# Three bets on two wandering steps

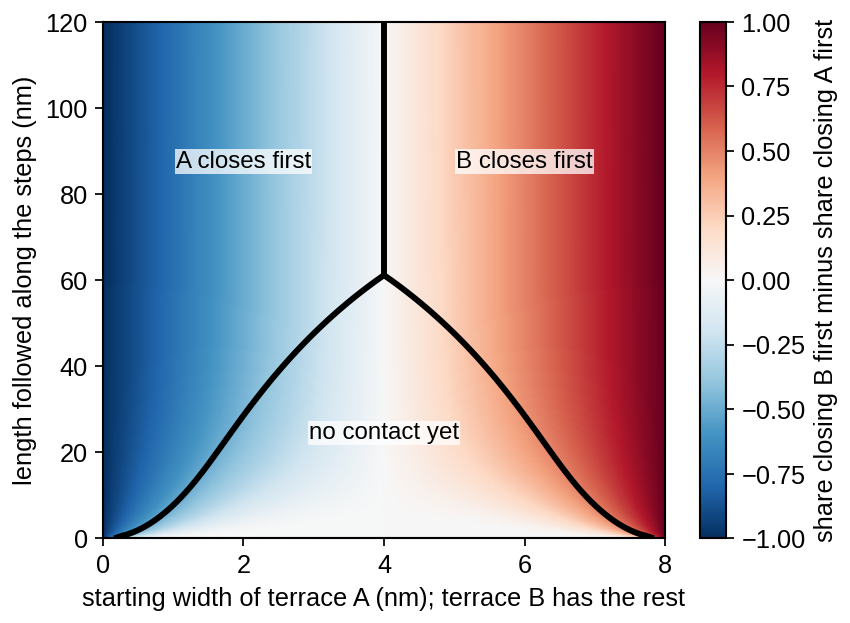

Two atomic steps run along a surface whose pattern repeats every 8 nm, with terraces A and B between them. Each step wanders as a random walk, modelled with a kink energy of 100 meV at 900 K and no interaction energy. Follow a pair along its length and bet on one of three outcomes: terrace A has closed first, terrace B has closed first, or the steps have not yet touched. Each region bounded by black lines names the likeliest outcome there.

Start with terrace A 2 nm wide and go straight up to the black curve, where two bets are tied. **What is the chance of the third outcome, that B has closed first?**

1. Less than one tenth
2. About one quarter
3. About one third
4. About one half

## Answer: 1

The curve supplies one equation and the colour another. Let $p_A$, $p_B$ and $p_0$ be the chances of A first, B first and no contact, and let $z=p_B-p_A$ be the colour value. On the left-hand curve $p_0=p_A$, and the three chances add up to 1, so

$$p_B=\frac{1+2z}{3},\qquad p_A=p_0=\frac{1-z}{3}.$$

Match the blue at the tie to the colour bar. Any reading between $-0.5$ and $-0.4$ puts $p_B$ between 0 and 0.07.

## Why the others fail

**Option 2** is the chance after a very long length. The walk is unbiased, so the mean width of A stays at 2 nm. Once every pair has touched, A is either 0 or 8 nm wide, which requires $8p_B=2$, or $p_B=1/4$. At the tie, many pairs have yet to touch.

**Option 3** belongs to the junction of the three black lines. Only there are all three bets equally good. At a 2 nm start, the curve ties just two of them.

**Option 4** is the chance of each *tied* outcome: $(1-z)/3$ is close to one half for the same colour reading.

Now continue upward from the tie at 2 nm. The blue hardly changes, although nearly half the pairs have still to touch. These late pairs must therefore close A and B in similar numbers. With $z=-0.45$ at the tie, $p_A$ still has to grow from 0.48 to 0.75 and $p_B$ from 0.03 to 0.25: gains of 0.27 and 0.22. Pairs that survive this long have largely forgotten which terrace began narrower. The lead of "A first" is built almost entirely by early contacts.